## How does the double-bounce reflectance of silicon pyramids respond to a changed coating, polarisation or facet angle?

I have (100) silicon etched into square pyramids with (111) facets, under a polymer of index 1.55. Unpolarised light at 650 nm arrives along the wafer normal, reflects off one facet, then off the facing one, and leaves. What happens to the reflectance of this path if I change one thing at a time:

1. strip the polymer, leaving air;
2. polarise the light linearly;
3. make all facets 1° shallower?

I would like to see the sign and size argued before they are computed.

---

## Answer

**Premises.** I use ray optics with smooth, bare facets and follow rays that reflect exactly twice. Power is counted inside the medium above the silicon, so the polymer's top face does not enter. The silicon has an assumed real index of 3.85 at this wavelength, and air has index 1. The numbers are therefore those of a model.

### The starting value

Let $\alpha$ be the facet's tilt from the wafer plane. The first angle of incidence, measured from the facet normal, is $\theta_1=\alpha$. With facet normals $(\pm\sin\alpha,\cos\alpha)$, the reflected ray runs along $(\sin2\alpha,\cos2\alpha)$ and meets the facing facet at

$$\cos\theta_2=-\cos3\alpha,\qquad \theta_2=180^\circ-3\alpha\quad(45^\circ<\alpha<60^\circ).$$

For (111) facets $\cos\alpha=1/\sqrt3$, so $\theta_1=$ 54.74° and $\theta_2=$ 15.79°.

Let $m$ be the silicon index divided by the index above it, and $q=\sqrt{m^2-\sin^2\theta}$. The Fresnel power reflectances are

$$R_s=\left(\frac{q-\cos\theta}{q+\cos\theta}\right)^2,\qquad R_p=\left(\frac{m^2\cos\theta-q}{m^2\cos\theta+q}\right)^2 .$$

Both facet normals and the ray lie in one plane, so s light stays s and p light stays p. Hence

$$R=\tfrac12(S+P),\quad S=R_s(\theta_1)R_s(\theta_2),\quad P=R_p(\theta_1)R_p(\theta_2).$$

Under the polymer, $S=$ 7.06%, $P=$ 0.721% and $R=$ 3.89%.

### 1. Strip the polymer

**Reasoning.** This raises $m$ from 2.48 to 3.85. A larger $m$ raises $q$, and with it $R_s$. For p light, $m^2\cos\theta/q$ grows with $m$ when $m^2>2\sin^2\theta$, and it exceeds 1 when $\tan\theta<m$. Both conditions hold at both bounces because $m>\sqrt2=\tan\theta_1$. All four factors rise, so $R$ rises.

For the size, replace each bounce by one at normal incidence, where the reflectance is $[(m-1)/(m+1)]^2$. Two bounces square the ratio of the air and polymer values, which predicts a factor of 3.62.

**Calculation.** $R$ becomes 12.2%, a factor of 3.13. The estimate is too high because $S$, the larger part, grows by a factor of 2.74, while $P$ grows by 6.96.

### 2. Polarise the light

**Reasoning.** Take the electric field at angle $\psi$ to the horizontal direction joining one pair of facing facets. For that pair, the field has a p fraction $\cos^2\psi$ and an s fraction $\sin^2\psi$. For the other pair, turned by 90°, the fractions swap. If both pairs receive equal power on this path, their mean is

$$\tfrac12\left[(P\cos^2\psi+S\sin^2\psi)+(S\cos^2\psi+P\sin^2\psi)\right]=\tfrac12(S+P).$$

The total does not change for any $\psi$. What changes is how the reflected power is shared between the pairs.

**Calculation.** At $\psi=0$ one pair reflects 0.721% and the other 7.06%. Their mean is still 3.89%.

### 3. Make the facets 1° shallower

**Reasoning.** Now $\theta_1$ falls by 1° and $\theta_2$ rises by 3°. Differentiating the Fresnel formulas gives

$$\frac{d\ln R_s}{d\theta}=\frac{4\sin\theta}{q},\qquad \frac{d\ln R_p}{d\theta}=-\frac{4m^2\sin\theta}{qB},\quad B=m^2\cos^2\theta-\sin^2\theta .$$

At the (111) angle, $\sin\theta_1=3\sin\theta_2$. This cancels the factor 3 from $d\theta_2/d\alpha=-3$:

$$\frac{d\ln S}{d\alpha}=4\sin\theta_1\left(\frac1{q_1}-\frac1{q_2}\right),\qquad \frac{d\ln P}{d\alpha}=-4m^2\sin\theta_1\left(\frac1{q_1B_1}-\frac1{q_2B_2}\right).$$

Since $q_1<q_2$ and $B_1<B_2$, a shallower facet lowers $S$ and raises $P$ to first order in the tilt. To leading order in large $m$, the s bracket is $8/(27m^3)$, while $m^2$ times the p bracket is $48/(25m)$. The p contribution to the first-order change in $R$ then outweighs the s contribution by $\frac{162}{25}m^2P/S=$ 4.1. With the full slopes the ratio is 7.0. So to first order $R$ rises, and the slope predicts a relative increase of 0.66% for 1°.

**Calculation.** Inserting the new angles into the full formula gives $R=$ 3.921%, against 3.889% before. The relative increase is 0.82%; its difference from the slope estimate comes from the terms beyond first order in the tilt. At 1° these terms outweigh the first-order fall of $S$, which goes from 7.057% to 7.065%, so both polarisations raise $R$.

Step 3, the change of facet angle, is plotted here as the relative change of $R$ and its s and p contributions, with the polymer index held at 1.55 and the silicon index at 3.85; negative values on the horizontal axis mean steeper facets. The s contribution has its minimum slightly to the shallower side of the (111) angle, so it first falls and then rises before 1° is reached. The p contribution supplies most of the increase, and on the shallower side the full $R$ bends above the slope estimate.

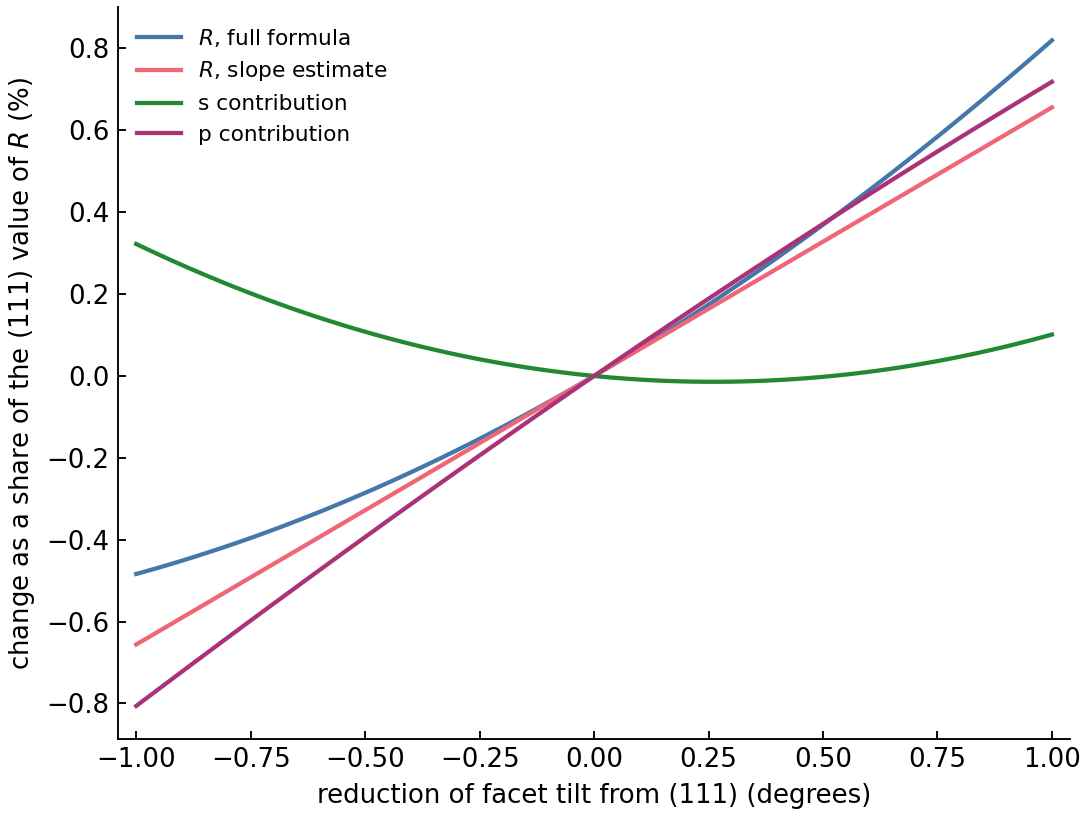

### Summary

| Change | Predicted effect on $R$ | Calculated effect on $R$ |
|---|---|---|
| Polymer to air | up, factor 3.62 | up, factor 3.13 |
| Linear polarisation | none in total | none in total |
| Facets 1° shallower | up by 0.66% of $R$ | up by 0.82% of $R$ |